Dear colleague,

The electron mass of the eight-band wurtzite model belongs to an electron at the very bottom of the band. In your In$_x$Ga$_{1-x}$N quantum well, with $x$ = 0.2, confinement lifts the electron above that point. I follow this one assumption through the derivation, drop it, and work out what happens to the mass you would assign to motion in the plane of the well. For a model well 3 nm wide (an assumed width), the first correction raises the in-plane mass by 13.1 %.

## The result and its conventions

Let $E_g$ be the energy from the $\Gamma_9$ valence level up to the conduction edge $E_c$. The crystal-field parameter is $\Delta_1$, and $\Delta_2$ and $\Delta_3$ are the spin-orbit parameters along and across the $c$ axis. I abbreviate

$$G=E_g+\Delta_1+\Delta_2,\qquad H=E_g+2\Delta_2,\qquad Q=GH-2\Delta_3^2 .$$

With $m_\parallel$ the mass along $c$ and $m_\perp$ the mass across it, the model without remote bands gives

$$\frac{m_0}{m_\parallel}=1+E_{pz}\frac{H}{Q},\qquad
\frac{m_0}{m_\perp}=1+\frac{E_{px}}{2}\left(\frac1{E_g}+\frac GQ\right).$$

The energies $E_{pz}=2m_0P_z^2/\hbar^2$ and $E_{px}=2m_0P_\perp^2/\hbar^2$ measure the momentum coupling between the conduction state $S$ and the valence states $Z$ and $X,Y$. I take $E_g$, $G$, $H$ and $Q$ positive, which places $E_c$ above every valence level. The well is grown along $c$, so "in-plane" means perpendicular to $c$.

## Where the assumption enters

The valence part at $k=0$ is

$$\mathcal H_v=\Delta_1L_z^2+\Delta_2L_z\sigma_z+\Delta_3(\sigma_+L_-+\sigma_-L_+),$$

with energies counted from the $Z$ level before spin-orbit mixing. Here $L$ is a unit angular momentum in units of $\hbar$, acting on $X,Y,Z$, and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$. I use the states $u_+=-(X+iY)/\sqrt2$ and $u_-=(X-iY)/\sqrt2$.

The states $u_+\!\uparrow$ and $u_-\!\downarrow$ stand alone. They form the $\Gamma_9$ level, at $\Delta_1+\Delta_2$. The other four states form two pairs, $(u_-\!\uparrow,Z\!\downarrow)$ and $(u_+\!\downarrow,Z\!\uparrow)$. Each pair has diagonal energies $\Delta_1-\Delta_2$ and $0$, and is mixed by $\sqrt2\,\Delta_3$.

At finite $k$, the conduction state couples to $Z$ with strength $P_zk_z$, and to $X$ and $Y$ with strengths $P_\perp k_x$ and $P_\perp k_y$. A phase factor $i$ has been absorbed into $S$. All eight states also carry the free-electron energy $t=t_z+t_\perp$, where

$$t_z=\frac{\hbar^2k_z^2}{2m_0},\qquad t_\perp=\frac{\hbar^2k_\perp^2}{2m_0}.$$

Write the electron energy as $E=E_c+t+\varepsilon$. The part $\varepsilon$ comes from the coupling to the valence bands. Because $t$ is common to all eight states, it cancels from the energy differences. For either mixed pair, the matrix to be inverted when the valence amplitudes are eliminated is

$$\begin{pmatrix}H+\varepsilon&-\sqrt2\,\Delta_3\\-\sqrt2\,\Delta_3&G+\varepsilon\end{pmatrix}^{-1}
=\frac1{Q(\varepsilon)}\begin{pmatrix}G+\varepsilon&\sqrt2\,\Delta_3\\\sqrt2\,\Delta_3&H+\varepsilon\end{pmatrix},$$

with $Q(\varepsilon)=(G+\varepsilon)(H+\varepsilon)-2\Delta_3^2$.

Its off-diagonal elements could connect $S\!\uparrow$ to $S\!\downarrow$. There are two such routes, one through $u_-\!\uparrow$ and $Z\!\downarrow$, the other through $Z\!\uparrow$ and $u_+\!\downarrow$. Their contributions are equal in size and opposite in sign, because $u_+$ and $u_-$ enter the coupling with opposite signs. They cancel, and both spins obey the same scalar equation:

$$\varepsilon=t_zF_z(\varepsilon)+t_\perp F_\perp(\varepsilon),$$

$$F_z(\varepsilon)=E_{pz}\frac{H+\varepsilon}{Q(\varepsilon)},\qquad
F_\perp(\varepsilon)=\frac{E_{px}}2\left(\frac1{E_g+\varepsilon}+\frac{G+\varepsilon}{Q(\varepsilon)}\right).$$

This is the place to look. The unknown $\varepsilon$ stands on both sides. Setting $\varepsilon=0$ on the right freezes the energy denominators at their band-edge values. The total energy above the edge is then $t_z[1+F_z(0)]+t_\perp[1+F_\perp(0)]$, and the two brackets are the inverse masses quoted above.

As the curvature at $k=0$, that result needs no repair within the model. The assumption is made when the same masses are given to an electron with $\varepsilon>0$.

## What confinement does

I treat the well as a slab of width $L$ with constant band parameters and no electric field. In the lowest subband, the conduction part of the wave vanishes at both walls. I superpose the bulk solutions at $+k_z$ and $-k_z$ with opposite conduction amplitudes, and let their valence parts follow the bulk relations up to the walls. The two solutions have equal energy, because $k_z$ enters the scalar equation through its square. The conduction part is then $\sin(\pi z/L)$, with

$$k_z=\frac{\pi}{L}.$$

Now hold $k_z$ fixed and let the electron start to move in the plane. Let $\varepsilon_z$ solve $\varepsilon_z=t_zF_z(\varepsilon_z)$, the equation at $t_\perp=0$. Differentiating the scalar equation with respect to $t_\perp$ gives

$$\frac{d\varepsilon}{dt_\perp}=F_\perp(\varepsilon_z)+t_zF_z'(\varepsilon_z)\frac{d\varepsilon}{dt_\perp}.$$

Solving for the derivative and adding the free-electron term gives the in-plane mass $m_w$ at the bottom of the subband:

$$\frac{m_0}{m_w}=1+\frac{F_\perp(\varepsilon_z)}{1-t_zF_z'(\varepsilon_z)} .$$

Two things have changed from the band-edge formula. First, the numerator uses larger energy denominators, so the in-plane coupling is weaker. Second, the factor $1/[1-t_zF_z'(\varepsilon_z)]$ has appeared. This is the share of the electron's probability carried by $S$, since eliminating the valence amplitudes adds $-t_zF_z'$ to the norm for each unit of conduction norm. Confinement has already moved some of the electron into the valence states, and the remaining $S$ part provides the coupling for in-plane motion. Both changes make the electron heavier.

## The first correction

To expand for small $t_z$, I need the relative rate at which each coupling function falls. Define $\lambda=-F'(0)/F(0)$. The derivative of an inverse matrix with respect to $\varepsilon$ is minus its square, so

$$\lambda_z=\frac{H^2+2\Delta_3^2}{HQ},\qquad
\lambda_\perp=\frac{1/E_g^2+(G^2+2\Delta_3^2)/Q^2}{1/E_g+G/Q}.$$

Both are positive inverse energies. If the three splittings go to zero, each becomes $1/E_g$.

To first order, $\varepsilon_z=t_zF_z(0)$. The numerator contributes a relative change $-\lambda_\perp\varepsilon_z$, and the conduction share contributes $-\lambda_z\varepsilon_z$. Hence

$$\frac{m_0}{m_w}=\frac{m_0}{m_\perp}-t_zF_z(0)F_\perp(0)\,(\lambda_z+\lambda_\perp)+O(t_z^2).$$

It is convenient to use the confinement energy of the parabolic band,

$$w=\frac{\hbar^2\pi^2}{2m_\parallel L^2}.$$

Then $t_zF_z(0)=w(1-m_\parallel/m_0)$, while $F_\perp(0)$ divided by $m_0/m_\perp$ equals $1-m_\perp/m_0$. Inverting to the same order gives the correction:

$$\boxed{\;\frac{m_w-m_\perp}{m_\perp}\simeq\delta=w\left(1-\frac{m_\parallel}{m_0}\right)\left(1-\frac{m_\perp}{m_0}\right)(\lambda_z+\lambda_\perp)\;}$$

The confinement energy itself shifts too. Inserting the first-order $\varepsilon_z$ back into $F_z$ gives

$$W=w-\alpha_zw^2+O(w^3),\qquad
\alpha_z=\left(1-\frac{m_\parallel}{m_0}\right)^2\lambda_z .$$

If you convert $W$ into a mass through $\hbar^2\pi^2/(2WL^2)$, that mass exceeds $m_\parallel$ by the fraction $\alpha_zw$ to first order. Compare this with $\delta$ when the splittings vanish and $E_{pz}=E_{px}$. Then $\delta=2\alpha_zw$: the in-plane mass rises twice as fast as the mass read from the level energy.

## How large it is in your well

No measured band parameters enter here. I use a model of the In$_x$Ga$_{1-x}$N layer with the following assumed values, so the numbers below are the model's.

| Assumed parameter | Value |
|---|---|
| $E_g$ | 2.7 eV |
| $\Delta_1$ | 20 meV |
| $\Delta_2$ | 5 meV |
| $\Delta_3$ | 5 meV |
| $E_{pz}$ | 14 eV |
| $E_{px}$ | 13 eV |
| $L$ | 3 nm |

The band-edge formula gives $m_\parallel$ = 0.163 $m_0$ and $m_\perp$ = 0.172 $m_0$. The parabolic confinement energy is $w$ = 256 meV. The two fall rates are $\lambda_z$ = 0.367 eV$^{-1}$ and $\lambda_\perp$ = 0.370 eV$^{-1}$.

These values give $\delta$ = 13.1 %. To check the expansion, I also solved the scalar equation for $\varepsilon_z$ without expanding and inserted it into the formula for $m_w$:

| Quantity | Band edge | First correction | Full eight-band equation |
|---|---|---|---|
| In-plane mass ($m_0$) | 0.1722 | 0.1948 | 0.1927 |
| Rise of in-plane mass (%) | 0 | 13.1 | 11.9 |
| Confinement energy (meV) | 256.4 | 239.5 | 241.8 |

The first correction has the right sign and somewhat overshoots the full rise. In the full solution, the conduction state holds 93.6 % of the probability at the subband bottom.

The first correction $\delta$ is compared with the rise from the full eight-band equation as the well width $L$ varies, with all band parameters held at the assumed values listed above. Both fall as the well widens. The first correction lies above the full result, and the gap between them closes towards wide wells.

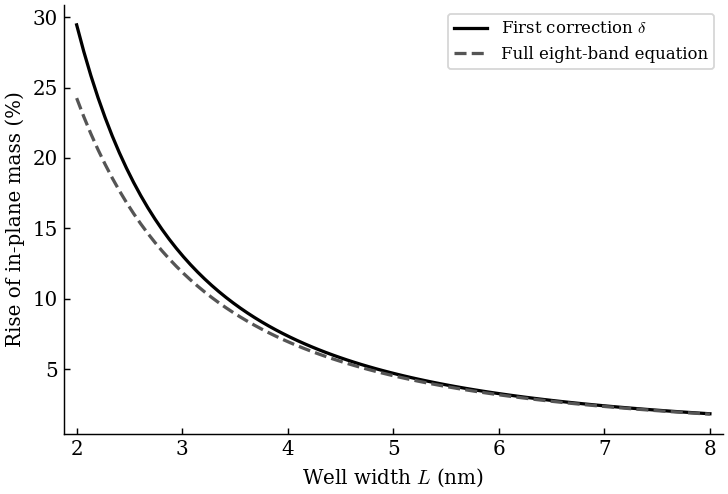

## What this means for your data

**The anisotropy.** At the band edge, $m_\perp$ exceeds $m_\parallel$ by 5.71 % in this model. The full shift of the in-plane mass is larger than that difference. Suppose you take one mass from the confinement energy, the other from the in-plane curvature, and call their ratio the anisotropy. The model then returns an excess of 11.5 %. Part of this comes from the different rates at which the two masses rise. Even a band with equal edge masses and vanishing splittings would show an apparent excess of $\alpha_zw$ to first order.

**The coupling energy.** Suppose instead that you insert the in-plane mass of the well into the band-edge formula and solve for $E_{px}$. The model was built with 13 eV, but this procedure returns 11.3 eV. The formula has read the weaker coupling of a raised electron as a smaller momentum matrix element. To recover $E_{px}$, use the formula for $m_w$ with $\varepsilon_z$ inside it.

**The width.** At fixed band parameters, $w$ varies as $1/L^2$, and so does $\delta$. If you want the first correction to be no more than 5 %, the model well must be at least 4.85 nm wide. Within the model, wells that differ only in width give the band-edge value: plot $m_0/m_w$ against $1/L^2$. To first order the points lie on a straight line. Its intercept is $m_0/m_\perp$, and its slope is

$$-\frac{\hbar^2\pi^2}{2m_0}\,F_z(0)F_\perp(0)\,(\lambda_z+\lambda_\perp).$$

The intercept is the number to put into the band-edge formula. The slope also depends on $E_{pz}$, which the intercept does not contain.